# Cancelling etch lag with deposition lag in time-multiplexed silicon etching

A time-multiplexed etch alternates two steps. The deposition step coats the trench with polymer, and the etch step first clears the polymer from the trench floor and then etches silicon. If the silicon etch rate falls with aspect ratio, a narrow trench loses depth against a wide one: this is etch lag. If the deposition rate also falls with aspect ratio, which I call deposition lag, the narrow trench has less polymer to clear and can start on the silicon earlier. In these notes I derive the timing at which the two effects cancel to first order, the depth difference that remains, and the cost in mean etch rate.

## 1. Premises and conventions

**P1. Geometry.** Each trench is long, has a flat floor at depth $z$ below the silicon surface, and has vertical walls a distance $w$ apart. The mask and the sidewalls stay protected, so $w$ is constant. I give the mask zero thickness and define the aspect ratio as $A=z/w$.

**P2. Rates at the floor.** Silicon is etched at the rate $R$, polymer is deposited at the rate $D$, and polymer is removed at the rate $S$. Each is a thickness per unit time and depends on the trench through its aspect ratio:

$$R(A)=R_0(1-aA),\qquad D(A)=D_0(1-bA),\qquad S(A)=S_0(1-cA). \tag{1}$$

The open-surface rates $R_0$, $D_0$, $S_0$ and the dimensionless lag coefficients $a>0$, $b\ge 0$, $c\ge 0$ are the same for all trenches and all cycles. I restrict $A$ to the range $0\le A<1/\max(a,b,c)$, in which the three rates are positive.

**P3. Sequence.** A cycle consists of a deposition step of length $t_d$ followed by an etch step of length $t_e$, with instantaneous switching. Nothing is etched during the deposition step and nothing is deposited during the etch step. Silicon etching begins at the moment the floor is free of polymer.

**P4. Aspect ratio within a cycle.** During one cycle I evaluate all three rates at the aspect ratio that the trench has at the start of that cycle.

**P5. Initial state and clearing.** The first cycle starts on bare silicon at $z=0$. The etch step is long enough to clear the polymer from an open surface and leave some time for silicon etching.

I count lag as positive when the narrow trench is the shallower one, and I call the opposite case inverse lag.

## 2. The depth gained in one cycle

I start from a bare floor. At the end of the deposition step it carries a polymer layer of thickness $D(A)\,t_d$. The etch step removes this layer at the rate $S(A)$, so breakthrough takes the time

$$t_b(A)=\frac{D(A)\,t_d}{S(A)}=f\,t_e\,\frac{1-bA}{1-cA},\qquad f\equiv\frac{D_0t_d}{S_0t_e}. \tag{2}$$

At $A=0$ this gives $t_b=f t_e$. The number $f$ is therefore the fraction of the etch step spent on breakthrough at an open surface, and I call it the breakthrough fraction. By P5 it lies in $0<f<1$.

Provided $t_b<t_e$, silicon is etched for the remaining time $t_e-t_b$, and the cycle ends on a bare floor. The next cycle then starts in the state I assumed for this one. By induction from the first cycle, no polymer is carried from one cycle to the next, and the depth gained in any cycle is

$$\Delta(A)=R(A)\,[t_e-t_b(A)]=R_0t_e\,(1-aA)\left[1-f\,\frac{1-bA}{1-cA}\right]. \tag{3}$$

To separate the open-surface value from the dependence on $A$, I write $1-bA=(1-cA)-(b-c)A$, so that

$$\frac{1-bA}{1-cA}=1-\frac{(b-c)A}{1-cA}.$$

The time left for silicon becomes

$$t_e-t_b(A)=t_e(1-f)\left[1+\frac{mA}{1-cA}\right],\qquad m\equiv\frac{f\,(b-c)}{1-f}. \tag{4}$$

The coefficient $m$ is the initial fractional gain in silicon etching time per unit aspect ratio. It is the product of two factors. The difference $b-c$ is the initial fractional shortening of the breakthrough time per unit aspect ratio. The ratio $f/(1-f)$, breakthrough time over silicon time, converts a fractional change of the first interval into a fractional change of the second.

I insert (4) into (3) and put the bracket over a common denominator:

$$\Delta(A)=\Delta_0\,\frac{(1-aA)(1+pA)}{1-cA},\qquad \Delta_0=R_0t_e(1-f),\qquad p\equiv m-c. \tag{5}$$

I can now check the proviso $t_b<t_e$, which by (4) is the condition $1+pA>0$. For $b\ge c$ I have $m\ge0$, so $1+pA=(1-cA)+mA$ is positive throughout the range of P2. In that case a schedule that clears the open surface clears every trench. For $b<c$ I add $1+pA>0$ as a further restriction on $A$.

## 3. The cancellation condition

The numerator of (5) expands to $1+(p-a)A-apA^2$. Subtracting the denominator $1-cA$ leaves $(p+c-a)A-apA^2$, and $p+c=m$. Hence

$$\frac{\Delta(A)}{\Delta_0}=1-\frac{kA+apA^2}{1-cA},\qquad k\equiv a-m=a-\frac{f\,(b-c)}{1-f}. \tag{6}$$

Equation (6) is a rearrangement of (3), with no expansion made so far. Expanding it about $A=0$ gives $\Delta/\Delta_0=1-kA+O(A^2)$, so $k$ is the lag coefficient of the whole cycle.

The depth per cycle is independent of $A$ to first order when $k=0$, that is, when

$$a\,(1-f)=f\,(b-c). \tag{7}$$

Multiplied by $R_0t_eA$, the two sides of (7) are depths. The left side is the depth lost because silicon etches more slowly, by $R_0aA$, during the time $(1-f)t_e$. The right side is the depth gained because breakthrough comes earlier, by $ft_e(b-c)A$, and this time is spent etching at the rate $R_0$.

Collecting the terms in $f$ gives $a=f\,(a+b-c)$. The balanced breakthrough fraction is therefore

$$\boxed{\;\frac{D_0t_d}{S_0t_e}=f_*=\frac{a}{a+b-c}\;} \tag{8}$$

and the step times must stand in the ratio

$$\frac{t_d}{t_e}=\frac{S_0}{D_0}\,\frac{a}{a+b-c}. \tag{9}$$

The silicon rate $R_0$ has dropped out, because it multiplies the loss and the gain alike.

I still have to see whether $f_*$ lies in the interval $0<f<1$ that P5 allows. On this interval $f/(1-f)$ rises monotonically from zero to infinity, so there are three cases.

- If $b<c$, then $m<0$ and $k>a$ for every allowed $f$. Polymer removal falls off faster than deposition, breakthrough comes later in the narrow trench, and the polymer adds to the lag.
- If $b=c$, then $m=0$ and $k=a$ for every allowed $f$. Breakthrough takes the same time in all trenches, and the step times have no effect on the lag.
- If $b>c$, then $m$ rises monotonically from zero to infinity. It passes through the positive value $a$ once, at $f=f_*$.

Thus **$b>c$ is necessary and sufficient for a balanced schedule to exist**. Deposition must fall with aspect ratio faster than polymer removal does. No ordering of $a$ and $b$ is required, since a small $b-c$ can be offset by a breakthrough fraction close to one.

From here on I take $b>c$. Putting the two terms of $k$ over a common denominator and using (8), I get

$$k=(a+b-c)\,\frac{f_*-f}{1-f}. \tag{10}$$

A schedule with $f<f_*$ has positive lag at small aspect ratio, and one with $f>f_*$ has inverse lag there.

### The same condition for curved rate laws

To see which part of P2 the condition needs, I replace (1) for the moment by arbitrary positive, differentiable rates. I define their local lag coefficients as $\hat a=-R'/R$, $\hat b=-D'/D$ and $\hat c=-S'/S$, where the prime means $d/dA$. The logarithmic derivative of $t_b=Dt_d/S$ gives $t_b'=-(\hat b-\hat c)\,t_b$. With the local breakthrough fraction $\varphi=t_b/t_e<1$, the logarithmic derivative of $\Delta=R\,(t_e-t_b)$ is

$$\frac{\Delta'}{\Delta}=\frac{R'}{R}-\frac{t_b'}{t_e-t_b}=-\hat a+\frac{\varphi}{1-\varphi}\,(\hat b-\hat c). \tag{11}$$

This vanishes when $\varphi=\hat a/(\hat a+\hat b-\hat c)$. At $A=0$ it reproduces (8), so (8) holds for any rate laws whose initial fractional slopes are $-a$, $-b$ and $-c$. The results that follow go beyond first order, and for them I return to the linear laws (1).

## 4. What remains at the balance point

At $f=f_*$ I have $m=a$, so $k=0$ and $p=a-c$. Equation (6) reduces to

$$\frac{\Delta(A)}{\Delta_0}=1-\frac{a(a-c)\,A^2}{1-cA}. \tag{12}$$

The coefficient $b$ no longer appears. It determines which schedule is balanced, and through $1-f_*$ it sets $\Delta_0$, but the shape of the remainder is fixed by $a$ and $c$.

The function $A^2/(1-cA)$ increases with $A$, so the balanced depth per cycle is monotonic. For $a>c$ it decreases with $A$ and leaves a positive lag of second order. For $a<c$ it increases and leaves an inverse lag of second order.

For $a=c$ the remainder vanishes over the whole range of P2. I can confirm this directly from (3). When $a=c$ the ratio $R/S$ equals the constant $R_0/S_0$, and

$$\Delta(A)=R_0t_e(1-aA)-\frac{R_0}{S_0}\,D_0t_d\,(1-bA)$$

is linear in $A$. A linear function with zero initial slope is constant.

## 5. From depth per cycle to trench depth

Let $z^{(j)}$ be the depth after $j$ cycles. By P4 and P5,

$$z^{(j+1)}=z^{(j)}+\Delta\!\left(z^{(j)}/w\right),\qquad z^{(0)}=0. \tag{13}$$

To obtain a closed form I introduce a continuous cycle count,

$$N(z)=\int_0^z\frac{dz'}{\Delta(z'/w)}=\frac{w}{\Delta_0}\,G\!\left(\frac{z}{w}\right),\qquad G(A)=\int_0^A\frac{1-cx}{(1-ax)(1+px)}\,dx, \tag{14}$$

where I substituted $x=z'/w$ and used (5).

I need to know how far $N(z^{(j)})$ can lie from the integer $j$. By the mean value theorem for integrals, cycle number $i+1$ raises $N$ by $\Delta(z^{(i)}/w)/\Delta(\xi_i)$, where $\xi_i$ is an aspect ratio passed during that cycle. Subtracting one from each increment and summing gives

$$N\!\left(z^{(j)}\right)-j=\sum_{i=0}^{j-1}\frac{\Delta(z^{(i)}/w)-\Delta(\xi_i)}{\Delta(\xi_i)}.$$

The numerators are changes of $\Delta$ over intervals that do not overlap. The sum of their magnitudes is therefore at most the total variation $\mathrm{TV}$ of $\Delta$ over the aspect ratios covered. Each denominator is at least the smallest value $\Delta_{\min}$ in that range, so

$$\left|N\!\left(z^{(j)}\right)-j\right|\le\eta\equiv\frac{\mathrm{TV}}{\Delta_{\min}}. \tag{15}$$

For a monotonic $\Delta$, the total variation is the magnitude of the difference between the two end values. Since $dz/dN=\Delta$, an error of $\eta$ in the count corresponds to at most $\eta\,\Delta_{\max}$ in depth, where $\Delta_{\max}$ is the largest depth per cycle in the range. With this bound in hand I use (14) from now on and leave $N$ unrounded.

The integrand of $G$ splits into partial fractions:

$$\frac{1-cx}{(1-ax)(1+px)}=\frac{1}{a+p}\left[\frac{a-c}{1-ax}+\frac{m}{1+px}\right].$$

To verify this I recombine the bracket. Its numerator is $(a-c)(1+px)+m(1-ax)$. With $m=p+c$, the constant term is $a+p$ and the coefficient of $x$ is $-c\,(a+p)$, as required. Integrating term by term from zero gives

$$G(A)=-\frac{a-c}{a\,(a+p)}\,\ln(1-aA)+\frac{m}{p\,(a+p)}\,\ln(1+pA). \tag{16}$$

For $p=0$ or $a+p=0$, the function $G$ is the limit of (16), because the integrand in (14) is continuous in $p$.

## 6. The lag between two trenches

I take two trenches of widths $w_1<w_2$ and stop the process when the wide one reaches the target depth $H$. The nominal aspect ratios are $A_1=H/w_1$ and $A_2=H/w_2$. Both trenches have been through the same number of cycles and share the same $\Delta_0$. By (14), the depth $z_1$ of the narrow trench solves

$$w_1\,G\!\left(\frac{z_1}{w_1}\right)=w_2\,G(A_2), \tag{17}$$

and I define the lag as

$$L=1-\frac{z_1}{H}. \tag{18}$$

The integrand of $G$ is positive, so $G$ increases monotonically and (17) has at most one solution in the allowed range.

To see how $L$ depends on the schedule, I expand in the lag coefficients. I regard $a$, $b$ and $c$ as proportional to a common small factor $\epsilon$, at fixed aspect ratios. At fixed $f$, the coefficients $m$, $p$ and $k$ are then of order $\epsilon$ too, while $f_*$ does not depend on $\epsilon$.

By (6), the integrand of $G$ is $1/(1-y)=1+y+y^2+\dots$, with

$$y=\frac{kx+apx^2}{1-cx}=kx+(kc+ap)\,x^2+O(\epsilon^3).$$

It therefore equals $1+kx+qx^2+O(\epsilon^3)$, where $q=k^2+kc+ap$. Substituting $p=a-c-k$ turns this into $q=a(a-c)+k\,(k+c-a)$. Integration gives

$$G(A)=A\left[1+\tfrac12kA+\tfrac13qA^2+O(\epsilon^3)\right]. \tag{19}$$

I insert (19) into (17), write $z_1=H(1-L)$ and divide by $H$:

$$(1-L)\left[1+\tfrac12kA_1(1-L)+\tfrac13qA_1^2(1-L)^2\right]=1+\tfrac12kA_2+\tfrac13qA_2^2+O(\epsilon^3). \tag{20}$$

Away from balance, $k$ and $L$ are both of order $\epsilon$. The first-order terms of (20) give

$$L=\tfrac12\,k\,(A_1-A_2)+O(\epsilon^2). \tag{21}$$

The factor one half arises because each trench starts at zero aspect ratio, so its aspect ratio averaged over depth is half the final one.

Near balance, I let $k$ be of order $\epsilon^2$. Then $L$ is of order $\epsilon^2$ as well, the factors $1-L$ inside the bracket of (20) can be replaced by one, and $q=a(a-c)+O(\epsilon^3)$. The second-order terms give

$$L=\tfrac12\,k\,(A_1-A_2)+\tfrac13\,a(a-c)\left(A_1^2-A_2^2\right)+O(\epsilon^3). \tag{22}$$

At $f=f_*$ the first term vanishes, leaving

$$L_*=\tfrac13\,a(a-c)\left(A_1^2-A_2^2\right)+O(\epsilon^3). \tag{23}$$

Condition (8) contains neither the widths nor the depth. One schedule thus removes the first-order lag for every pair of trenches on the mask and at every stage of the etch.

## 7. Matching two trenches at one depth

For a given pair of widths and a given $H$, I can also ask that the two depths agree at the end. Setting $z_1=H$ in (17) and dividing by $H$ gives

$$\frac{G(A_1)}{A_1}=\frac{G(A_2)}{A_2}. \tag{24}$$

This is an equation for $f$, which enters through $m$ and $p$, and I call its solution $f_H$. For its leading order I set (22) to zero and divide by $A_1-A_2$:

$$k_H=-\tfrac23\,a(a-c)\,(A_1+A_2)+O(\epsilon^3). \tag{25}$$

The definition of $k$ in (6) can be written as $f/(1-f)=(a-k)/(b-c)$. Solving for $f$ gives

$$f_H=\frac{a-k_H}{a-k_H+b-c}. \tag{26}$$

For $a>c$, the leading term of $k_H$ is negative and $f_H>f_*$. The narrow trench then gains on the wide one early in the etch, when the linear term of (6) dominates, and returns the gain later through the quadratic term. Unlike $f_*$, the fraction $f_H$ depends on the widths and on the target depth. It tends to $f_*$ as $H$ tends to zero.

## 8. Sensitivity and cost

Suppose that a drift in either polymer rate or in either step time changes the breakthrough fraction to $f=f_*(1+\delta)$. In (10) I have $f_*-f=-f_*\delta$ and $(a+b-c)f_*=a$, so

$$k=-\frac{a\,\delta}{1-f_*(1+\delta)}.$$

To first order in $\delta$ and in $\epsilon$, equation (21) gives the resulting change of lag as

$$L-L_*\simeq-\frac{a\,(A_1-A_2)}{2\,(1-f_*)}\,\delta. \tag{27}$$

An excess of polymer shifts the result toward inverse lag, and a deficit shifts it toward positive lag.

The mean etch rate of an open surface is the depth per cycle divided by the cycle time. From (2), $t_d=f\,t_eS_0/D_0$, and therefore

$$V=\frac{\Delta_0}{t_d+t_e}=R_0\,\frac{1-f}{1+fS_0/D_0}. \tag{28}$$

At fixed open-surface rates $R_0$, $D_0$ and $S_0$, raising $f$ through the ratio $t_d/t_e$ lowers $V$ in two ways: breakthrough takes a larger part of the etch step, and deposition takes a larger part of the cycle. At balance $1-f_*=(b-c)/(a+b-c)$, and multiplying the numerator and denominator of (28) by $a+b-c$ gives

$$V_*=R_0\,\frac{b-c}{a+b-c+aS_0/D_0}. \tag{29}$$

As $b$ approaches $c$ from above, $f_*$ tends to one, $V_*$ tends to zero, and the coefficient of $\delta$ in (27) diverges. The difference $b-c$ thus decides whether a balance exists, how fast the balanced process etches, and how closely its timing must be held.

Multiplying both step times by a common factor leaves $f$ unchanged. It therefore leaves $k$, $G$, $L$ and $V$ unchanged, while $\Delta_0$ grows by that factor and the number of cycles falls by it.

## 9. Numerical illustration

I take a mask with trenches of widths $w_1$ = 2 µm and $w_2$ = 20 µm, etched together until the wide trench is $H$ = 40 µm deep. The nominal aspect ratios are $A_1$ = 20 and $A_2$ = 2.

The rates, the lag coefficients and the length of the etch step are assumed parameters of a model process, so the results below belong to that model.

| Process at the floor | Assumed open-surface rate (nm/s) | Assumed lag coefficient |
|---|---|---|
| Silicon etching | $R_0$ = 100 | $a$ = 0.015 |
| Polymer deposition | $D_0$ = 5 | $b$ = 0.025 |
| Polymer removal | $S_0$ = 10 | $c$ = 0.005 |

I hold the etch step at an assumed $t_e$ = 4 s and vary the deposition time. The coefficients satisfy $b>c$, so a balanced schedule exists. They also satisfy $a>c$, so its remaining lag is positive. The range of P2 extends to $A$ = 40.

**The balanced schedule.** Equation (8) gives $f_*$ = 0.429, and (9) gives $t_d$ = 3.43 s. On an open surface, breakthrough takes 1.71 s and leaves 2.29 s for silicon, so the depth per cycle is 229 nm.

At the aspect ratio $A_1$, the silicon rate has fallen to 0.700 of its open-surface value. Breakthrough there takes 0.952 s and leaves 3.05 s, which lengthens the silicon time by a factor of 1.33. The product of the two factors is 0.933, in agreement with (12).

**Four schedules compared.** Besides the balanced schedule, I take an assumed short deposition step of 1 s and an assumed long one of 5 s. The fourth schedule is the depth-matched one, which I obtain by solving (24) numerically. For each schedule I find $N$ from (14) and (16), the total time as $N(t_d+t_e)$, and $z_1$ from (17).

| Schedule | $t_d$ (s) | $f$ | $k$ | $\Delta_0$ (nm) | $N$ | Total time (s) | $z_1$ (µm) | $L$ (%) |
|---|---|---|---|---|---|---|---|---|
| Short deposition | 1 | 0.125 | 0.0121 | 350 | 115.7 | 579 | 35.77 | 10.6 |
| Balanced | 3.43 | 0.429 | 0 | 229 | 175.0 | 1300 | 39.17 | 2.1 |
| Depth-matched | 3.77 | 0.471 | −0.00284 | 211 | 188.7 | 1467 | 40.00 | 0 |
| Long deposition | 5 | 0.625 | −0.0183 | 150 | 262.0 | 2358 | 44.82 | -12.1 |

The largest aspect ratio reached in these runs is 22.4, which lies inside the range of P2.

How much of the fall in silicon rate does each schedule make up as a trench deepens? The plot shows $\Delta/\Delta_0$ from (5) up to $A_1$ for the four schedules, together with the silicon rate $R/R_0$ alone, at fixed $a$ = 0.015, $b$ = 0.025 and $c$ = 0.005. The short deposition step makes up little of the fall and the long one overcompensates, while the balanced curve starts level and drops only to 0.933 at $A_1$, and the depth-matched curve first rises slightly above one and then falls below it.

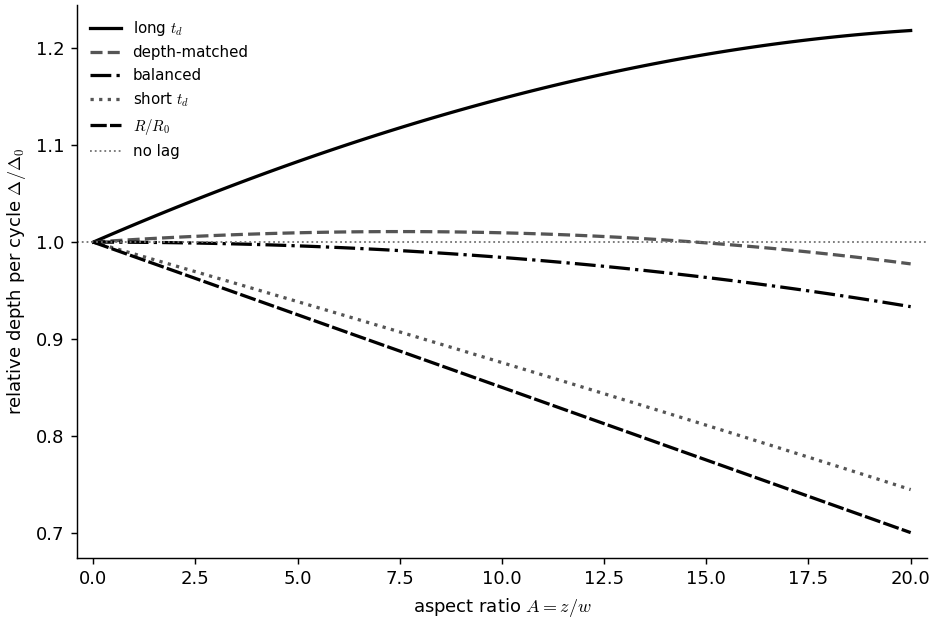

With the short deposition step, the narrow trench ends 4.23 µm shallower than the wide one. The first-order formula (21) gives a lag of 10.9 %, against 10.6 % from (17). With the long deposition step, $f$ exceeds $f_*$ and the narrow trench ends 4.82 µm deeper than the wide one.

With the balanced schedule, the shortfall is 0.835 µm. The second-order formula (23) gives a lag of 1.98 %, against 2.09 % from (17). For this schedule $\Delta$ is monotonic, and for depths up to $H$ in either trench the bound (15) is $\eta$ = 0.071 of a cycle. The continuous count therefore misplaces a depth by at most 16 nm, which is less than a tenth of the shortfall. By (27), an assumed rise of 5 % in the breakthrough fraction would lower the lag by about 1.2 percentage points.

For the depth-matched schedule, the leading-order formulas (25) and (26) give $f_H$ = 0.462, and the numerical root of (24) is 0.471. When the wide trench is at half the target depth, the narrow one leads by 0.13 µm. At the target depth the two are level.

In this model, going from the short deposition step to the balanced one lowers the open-surface mean rate (28) from 70 nm/s to 30.8 nm/s. It lengthens the run by a factor of 2.25 and reduces the depth difference between the 2 µm and 20 µm trenches by a factor of 5.1.